# Moment sum rules of the p–d hybridisation function

## Premises and definitions

1. **Lattice.** Lengths are in units of the metal–oxygen distance. In an ideal cubic perovskite the metal sites are the integer points with three even coordinates, and the oxygen sites are those with one odd and two even coordinates. The metal atom M at the origin has six ligands, at $(\pm1,0,0)$, $(0,\pm1,0)$ and $(0,0,\pm1)$. Each oxygen has eight nearest oxygen neighbours, at distance $\sqrt2$.

2. **Orbitals.** The basis is orthonormal and spin is not written. It consists of the five real d orbitals $|d_m\rangle$ of M and three p orbitals on every oxygen. The p orbitals form the bath, with one-particle Hamiltonian $H_B$.

3. **p–d hopping.** The operator $\hat V$ connects M to its six ligands in the two-centre form. If the axis $\zeta$ points from M to a ligand and $\xi$ is perpendicular to it, then $\langle p_\zeta|\hat V|d_{3\zeta^2-r^2}\rangle=V_{pd\sigma}$ and $\langle p_\xi|\hat V|d_{\xi\zeta}\rangle=V_{pd\pi}$, both nonzero. Orbitals of δ symmetry about the bond do not couple.

4. **p–p hopping.** All p orbitals have the energy $\epsilon_p$. Nearest oxygen neighbours joined by the unit vector $\mathbf n$ are coupled by the following matrix in $(p_x,p_y,p_z)$, with $|V_{pp\sigma}|\ge|V_{pp\pi}|$:

$$t(\mathbf n)=V_{pp\pi}\,\mathbb 1+T\,\mathbf n\mathbf n^{\mathsf T},\qquad T=V_{pp\sigma}-V_{pp\pi}.$$

Let $|k\rangle$ be the eigenstates of $H_B$, with energies $e_k$. Put $|v_m\rangle=\hat V|d_m\rangle$ and $V_{km}=\langle k|v_m\rangle$. The hybridisation function at complex energy $z$ is

$$\Delta_m(z)=\sum_k\frac{|V_{km}|^2}{z-e_k}=\langle v_m|(z-H_B)^{-1}|v_m\rangle. \tag{1}$$

It is built from $\hat V$ and $H_B$, so an interaction among the d electrons of M leaves it unchanged. With the index $m$ suppressed, its spectral density and moments are

$$\rho(\omega)=-\frac1\pi\operatorname{Im}\Delta(\omega+i0),\qquad \mu_n=\int\omega^n\rho(\omega)\,d\omega .$$

## Statement

**Sum rules.** The weight $b_0^2$, centre $a_1$ and variance $b_1^2$ of $\rho$ are:

| Channel | $b_0^2=\mu_0$ | $a_1=\mu_1/\mu_0$ | $b_1^2=\mu_2/\mu_0-a_1^2$ |
|---|---|---|---|
| $e_g$ | $3V_{pd\sigma}^2$ | $\epsilon_p+T$ | $2V_{pp\sigma}^2+2V_{pp\pi}^2$ |
| $t_{2g}$ | $4V_{pd\pi}^2$ | $\epsilon_p-T$ | $V_{pp\sigma}^2+3V_{pp\pi}^2$ |

The centre $a_1$ is the mean energy of the normalised ligand combination $|L\rangle=|v\rangle/b_0$.

**Cluster.** These quantities are the first coefficients of the Lanczos continued fraction

$$\Delta(z)=\cfrac{b_0^2}{z-a_1-\cfrac{b_1^2}{z-a_2-\cdots}}. \tag{2}$$

The MO$_6$ cluster, whose bath is restricted to the 18 p orbitals of the ligands, has the one-pole truncation of (2) as its hybridisation function:

$$\Delta_{\rm cl}(z)=\frac{b_0^2}{z-a_1}. \tag{3}$$

**Error.** The spectrum of $H_B$ lies in the interval $J=[\epsilon_p-W,\epsilon_p+W]$, with $W=4(|V_{pp\sigma}|+|V_{pp\pi}|)$. For $z$ outside $J$, the error $\delta=\Delta-\Delta_{\rm cl}$ obeys

$$|\delta(z)|\le\frac{b_0^2b_1^2}{|z-a_1|^2\operatorname{dist}(z,J)},\qquad \delta(z)=\frac{b_0^2b_1^2}{z^3}+O(z^{-4})\quad(|z|\to\infty). \tag{4}$$

## Proof

### 1. Moments as expectation values

Since $\operatorname{Im}(x+i0)^{-1}$ is $-\pi$ times the Dirac delta function of $x$, the density $\rho$ places the weight $|V_{km}|^2\ge0$ at each $e_k$. Completeness of the bath states then gives

$$\mu_n=\sum_k\langle v|k\rangle\,e_k^n\,\langle k|v\rangle=\langle v|H_B^n|v\rangle .$$

Hence

$$b_0^2=\langle v|v\rangle,\qquad a_1=\langle L|H_B|L\rangle,\qquad b_1^2=\big\|(H_B-a_1)|L\rangle\big\|^2. \tag{5}$$

These can be evaluated in the site basis, without diagonalising $H_B$.

The matrix $\langle v_m|(z-H_B)^{-1}|v_{m'}\rangle$ commutes with the operations of the cubic group about M. The d orbitals span the two inequivalent irreducible representations $e_g$ and $t_{2g}$. By Schur's lemma the matrix is diagonal, with one function for each representation. It therefore suffices to treat $d_{xy}$ and $d_{x^2-y^2}$.

### 2. Zeroth moment

Write $|\alpha;\pm x\rangle$ for the orbital $p_\alpha$ at $(\pm1,0,0)$, and likewise for the other axes.

The orbital $d_{xy}$ has π symmetry about the $x$ and $y$ axes and δ symmetry about $z$. At the ligands $-x$ and $-y$ the axis $\zeta$ is reversed, which reverses the sign of the matrix element. Thus $|v_{xy}\rangle=2V_{pd\pi}|L_{xy}\rangle$, with

$$|L_{xy}\rangle=\tfrac12\big(|y;+x\rangle-|y;-x\rangle+|x;+y\rangle-|x;-y\rangle\big).$$

The orbital $d_{x^2-y^2}$ also has δ symmetry about $z$. About the other two axes it decomposes as

$$d_{x^2-y^2}=\tfrac{\sqrt3}{2}d_{3x^2-r^2}+\tfrac12d_{z^2-y^2}=-\tfrac{\sqrt3}{2}d_{3y^2-r^2}+\tfrac12d_{x^2-z^2},$$

where each second term has δ symmetry about the bond concerned. Thus $|v_{x^2-y^2}\rangle=\sqrt3\,V_{pd\sigma}|L_{x^2-y^2}\rangle$, with

$$|L_{x^2-y^2}\rangle=\tfrac12\big(|x;+x\rangle-|x;-x\rangle-|y;+y\rangle+|y;-y\rangle\big).$$

Both combinations are normalised, and their overall signs drop out of (5). The weights are therefore $4V_{pd\pi}^2$ and $3V_{pd\sigma}^2$, whatever the p–p hopping.

### 3. First moment

A bath state assigns a vector amplitude to each oxygen, and a hop multiplies that vector by $t(\mathbf n)$. Put $S=(V_{pp\sigma}+V_{pp\pi})/2$. For $\mathbf n=(s,s',0)/\sqrt2$ with $s,s'=\pm1$,

$$t\,\hat{\mathbf x}=S\hat{\mathbf x}+\tfrac12ss'T\hat{\mathbf y},\qquad t\,\hat{\mathbf y}=\tfrac12ss'T\hat{\mathbf x}+S\hat{\mathbf y},\qquad t\,\hat{\mathbf z}=V_{pp\pi}\hat{\mathbf z}.$$

The ligand $(0,1,0)$ receives amplitude from $(1,0,0)$, for which $ss'=-1$, and from $(-1,0,0)$, for which $ss'=+1$. The sums are

$$L_{xy}:\quad\tfrac12\big(-\tfrac T2\hat{\mathbf x}+S\hat{\mathbf y}\big)-\tfrac12\big(\tfrac T2\hat{\mathbf x}+S\hat{\mathbf y}\big)=-T\cdot\tfrac12\hat{\mathbf x},$$

$$L_{x^2-y^2}:\quad\tfrac12\big(S\hat{\mathbf x}-\tfrac T2\hat{\mathbf y}\big)-\tfrac12\big(S\hat{\mathbf x}+\tfrac T2\hat{\mathbf y}\big)=+T\cdot\big(-\tfrac12\hat{\mathbf y}\big).$$

These are $-T$ and $+T$ times the amplitudes that the two states have on that site. The fourfold rotation about $z$ carries the result to the other three ligands in the plane.

At $(0,0,1)$ the contributions cancel. For $L_{xy}$, opposite ligands send equal and opposite vectors. For $L_{x^2-y^2}$, the pair on the $x$ axis sends $-T\hat{\mathbf z}/2$ and the pair on the $y$ axis sends $+T\hat{\mathbf z}/2$. Reflection gives the same cancellation at $(0,0,-1)$. Therefore

$$H_B|L\rangle=(\epsilon_p\mp T)|L\rangle+|\chi\rangle, \tag{6}$$

with the upper sign for $t_{2g}$, where $|\chi\rangle$ lies on oxygens outside the octahedron. Since $\langle L|\chi\rangle=0$, equation (5) gives $a_1=\epsilon_p\mp T$.

### 4. Second moment

By (5) and (6), $b_1^2=\langle\chi|\chi\rangle$. Each ligand has four neighbours outside the octahedron; those of $(1,0,0)$ are $(2,\pm1,0)$ and $(2,0,\pm1)$. The 24 outer sites are distinct, so amplitudes sent by different ligands do not interfere. For an orbital along the unit vector $\mathbf e$,

$$|t(\mathbf n)\mathbf e|^2=V_{pp\pi}^2+(V_{pp\sigma}^2-V_{pp\pi}^2)(\mathbf n\cdot\mathbf e)^2 .$$

For the orbitals of $L_{xy}$, the four outward bonds have $(\mathbf n\cdot\mathbf e)^2=\tfrac12,\tfrac12,0,0$, and the sum is $V_{pp\sigma}^2+3V_{pp\pi}^2$. For those of $L_{x^2-y^2}$, all four have $(\mathbf n\cdot\mathbf e)^2=\tfrac12$, and the sum is $2V_{pp\sigma}^2+2V_{pp\pi}^2$. The four ligands each carry the weight $\tfrac14$, so these sums are the variances in the table.

### 5. Continued fraction and cluster

Start from $|L_0\rangle=0$ and $|L_1\rangle=|L\rangle$, and define

$$a_n=\langle L_n|H_B|L_n\rangle,\qquad b_n|L_{n+1}\rangle=(H_B-a_n)|L_n\rangle-b_{n-1}|L_{n-1}\rangle .$$

Here $b_n\ge0$ normalises the new vector, and the sequence ends if $b_n=0$. For $n=1$ this reproduces (5).

The vector $H_B|L_j\rangle$ lies in the span of $L_1,\dots,L_{j+1}$. By induction and Hermiticity, $\langle L_j|H_B|L_n\rangle$ vanishes for $j<n-1$ and equals $b_{n-1}$ for $j=n-1$. Each new vector is thus orthogonal to its predecessors, and $H_B$ acts on their span as a tridiagonal matrix, that is, as a chain.

Let $g_n(z)$ be the first diagonal element of the resolvent of the chain that begins at $L_n$. Block inversion gives $g_n=1/(z-a_n-b_n^2g_{n+1})$. Equation (1) reads $\Delta=b_0^2g_1$, and iteration yields (2).

Restricting the bath to the six ligands leaves $|v\rangle$ unchanged and removes $|\chi\rangle$ from (6). Then $|L\rangle$ is an eigenvector of the restricted bath Hamiltonian with eigenvalue $a_1$, and (1) becomes (3). The cluster therefore retains $\mu_0$ and $\mu_1$ and replaces the variance by zero.

### 6. Interval containing the spectrum

Let $|t|$ be the matrix $t$ with $V_{pp\sigma}$ and $V_{pp\pi}$ replaced by their moduli. In the eigenbasis of $t$, the inequality $2|uw|\le|u|^2+|w|^2$ shows that the amplitudes $\psi_i,\psi_j$ at the ends of a bond satisfy

$$2|\psi_i^\dagger t\,\psi_j|\le\psi_i^\dagger|t|\psi_i+\psi_j^\dagger|t|\psi_j .$$

Summing over bonds gives

$$|\langle\psi|H_B-\epsilon_p|\psi\rangle|\le\sum_i\psi_i^\dagger\Big(\sum_{\mathbf n}|t(\mathbf n)|\Big)\psi_i .$$

The eight bonds of an oxygen have $\sum\mathbf n\mathbf n^{\mathsf T}=\operatorname{diag}(4,2,2)$, with the metal–oxygen axis listed first. The bracket therefore has the eigenvalues $4|V_{pp\sigma}|+4|V_{pp\pi}|$ and, twice, $2|V_{pp\sigma}|+6|V_{pp\pi}|$. By premise 4 none exceeds $W$. All $e_k$, and their weighted mean $a_1$, thus lie in $J$.

### 7. Truncation error

Insert the identity

$$\frac1{z-\omega}=\frac1{z-a_1}+\frac{\omega-a_1}{(z-a_1)^2}+\frac{(\omega-a_1)^2}{(z-a_1)^2(z-\omega)}$$

into $\Delta(z)=\int\rho(\omega)\,d\omega/(z-\omega)$. The first term gives $\Delta_{\rm cl}$, and the second vanishes because $a_1$ is the centre of $\rho$. What remains is

$$\delta(z)=\frac1{(z-a_1)^2}\int\frac{(\omega-a_1)^2\rho(\omega)}{z-\omega}\,d\omega. \tag{7}$$

The numerator is non-negative, vanishes outside $J$ and integrates to $b_0^2b_1^2$. The inequality $|z-\omega|\ge\operatorname{dist}(z,J)$ gives the bound in (4), and expansion in $1/z$ gives the asymptotic form. ∎

## Consequences

**Limits on the antibonding level.** For real $E>\epsilon_p+W$, equation (7) gives

$$\delta_-(E)\le\delta(E)\le\delta_+(E),\qquad \delta_\pm(E)=\frac{b_0^2b_1^2}{(E-a_1)^2(E-\epsilon_p\mp W)}. \tag{8}$$

For a non-interacting d level at $\epsilon_d$, block inversion gives the Green function $1/(z-\epsilon_d-\Delta)$. A level $E_*$ above $J$ therefore solves $E-\epsilon_d=\Delta(E)$. With $\Delta_{\rm cl}$ in place of $\Delta$, the upper root is

$$E_{\rm cl}=\frac{\epsilon_d+a_1}{2}+\sqrt{\frac{(\epsilon_d-a_1)^2}{4}+b_0^2}. \tag{9}$$

Suppose that $E_{\rm cl}>\epsilon_p+W$, and let $E_\pm$ solve $E-\epsilon_d=\Delta_{\rm cl}+\delta_\pm$ above $J$. In these equations and in that for $E_*$, the left side increases without limit, while the right side decreases and is not below the left side at $E_{\rm cl}$. Each equation thus has one root above $J$, and the roots are ordered like the right sides:

$$E_{\rm cl}\le E_-\le E_*\le E_+. \tag{10}$$

**Further metal sites.** Add the d orbitals of the other metal sites to the bath as non-interacting levels, coupled to their ligands as in premise 3. The vector $|v\rangle$ is unchanged, and (6) gains amplitude on the metal neighbours of M, one for each ligand. Hence $b_0$ and $a_1$ keep their values, while $b_1^2$ increases by $V_{pd\pi}^2$ for $t_{2g}$ and by $V_{pd\sigma}^2$ for $e_g$.

## Numerical illustration: a model of the V $t_{2g}$ channel in SrVO$_3$

Represent the channel by premises 1–4, with $\epsilon_p$ as the zero of energy. The assumed parameters are $V_{pd\pi}$ = 1.1 eV, $V_{pp\sigma}$ = 0.5 eV, $V_{pp\pi}$ = −0.1 eV and $\epsilon_d$ = 3 eV. The results belong to this model.

| Quantity | Value |
|---|---|
| Weight $\mu_0=4V_{pd\pi}^2$ | 4.84 eV$^2$ |
| Cluster coupling $b_0$ | 2.20 eV |
| Ligand energy $a_1=-T$ | −0.600 eV |
| Width $b_1$ | 0.529 eV |
| Spectral bound $W$ | 2.40 eV |
| Cluster level $E_{\rm cl}$, from (9) | 4.04 eV |

Since $E_{\rm cl}>W$, the limits (8) and (10) apply. At $E_{\rm cl}$ the cluster has $\Delta_{\rm cl}$ = 1.04 eV, and (8) places the error between 9.76 meV and 38.3 meV.

On a periodic lattice of $3\times3\times3$ cells the six ligands and the 24 outer sites remain distinct, so the same sum rules and limits hold. Direct evaluation of (1) on that lattice gives $\delta(E_{\rm cl})$ = 15.2 meV, which lies between the limits.

The d level $\epsilon_d$ is varied in the figure, which shows the lattice error $\delta(E_{\rm cl})$ and its limits (8) at fixed $V_{pd\pi}$ = 1.1 eV, $V_{pp\sigma}$ = 0.5 eV and $V_{pp\pi}$ = −0.1 eV. The lattice error stays between the limits and falls as $\epsilon_d$ rises and $E_{\rm cl}$ moves away from the oxygen band. The limits also draw together, since their ratio is $\delta_+/\delta_-=(E_{\rm cl}+W)/(E_{\rm cl}-W)$.

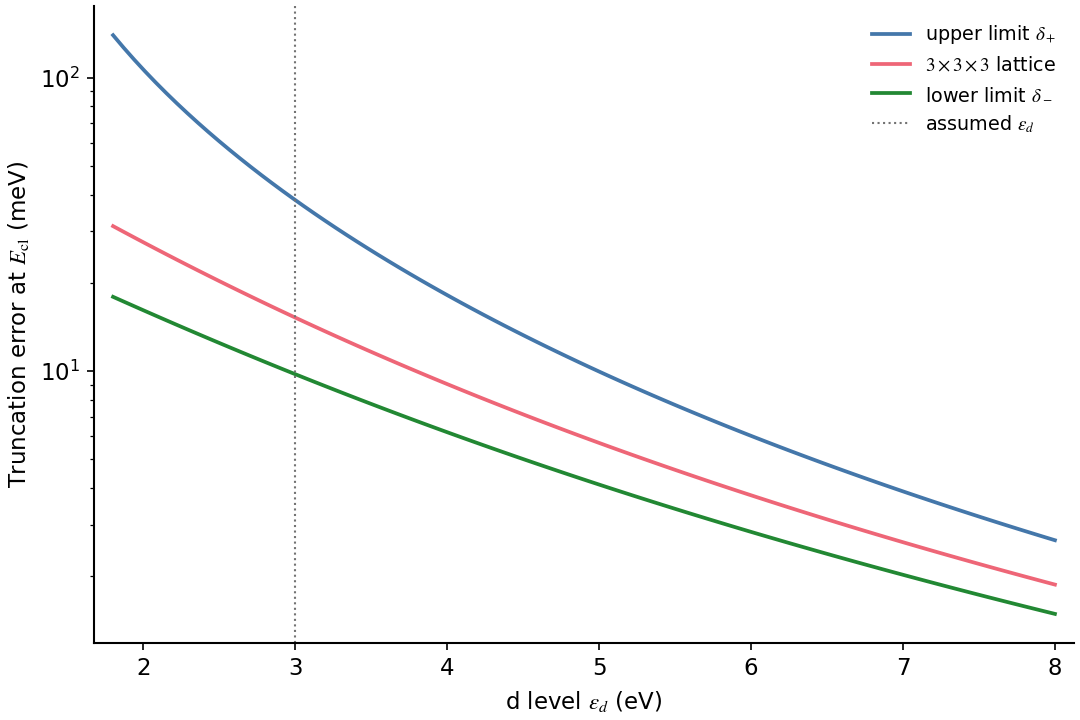

Solving for $E_\pm$ shows that the antibonding level with the full oxygen bath lies between 7.94 meV and 30.3 meV above the cluster level. The upper limit is 2.9 % of the hybridisation shift $E_{\rm cl}-\epsilon_d$ that the cluster obtains from the zeroth and first moments.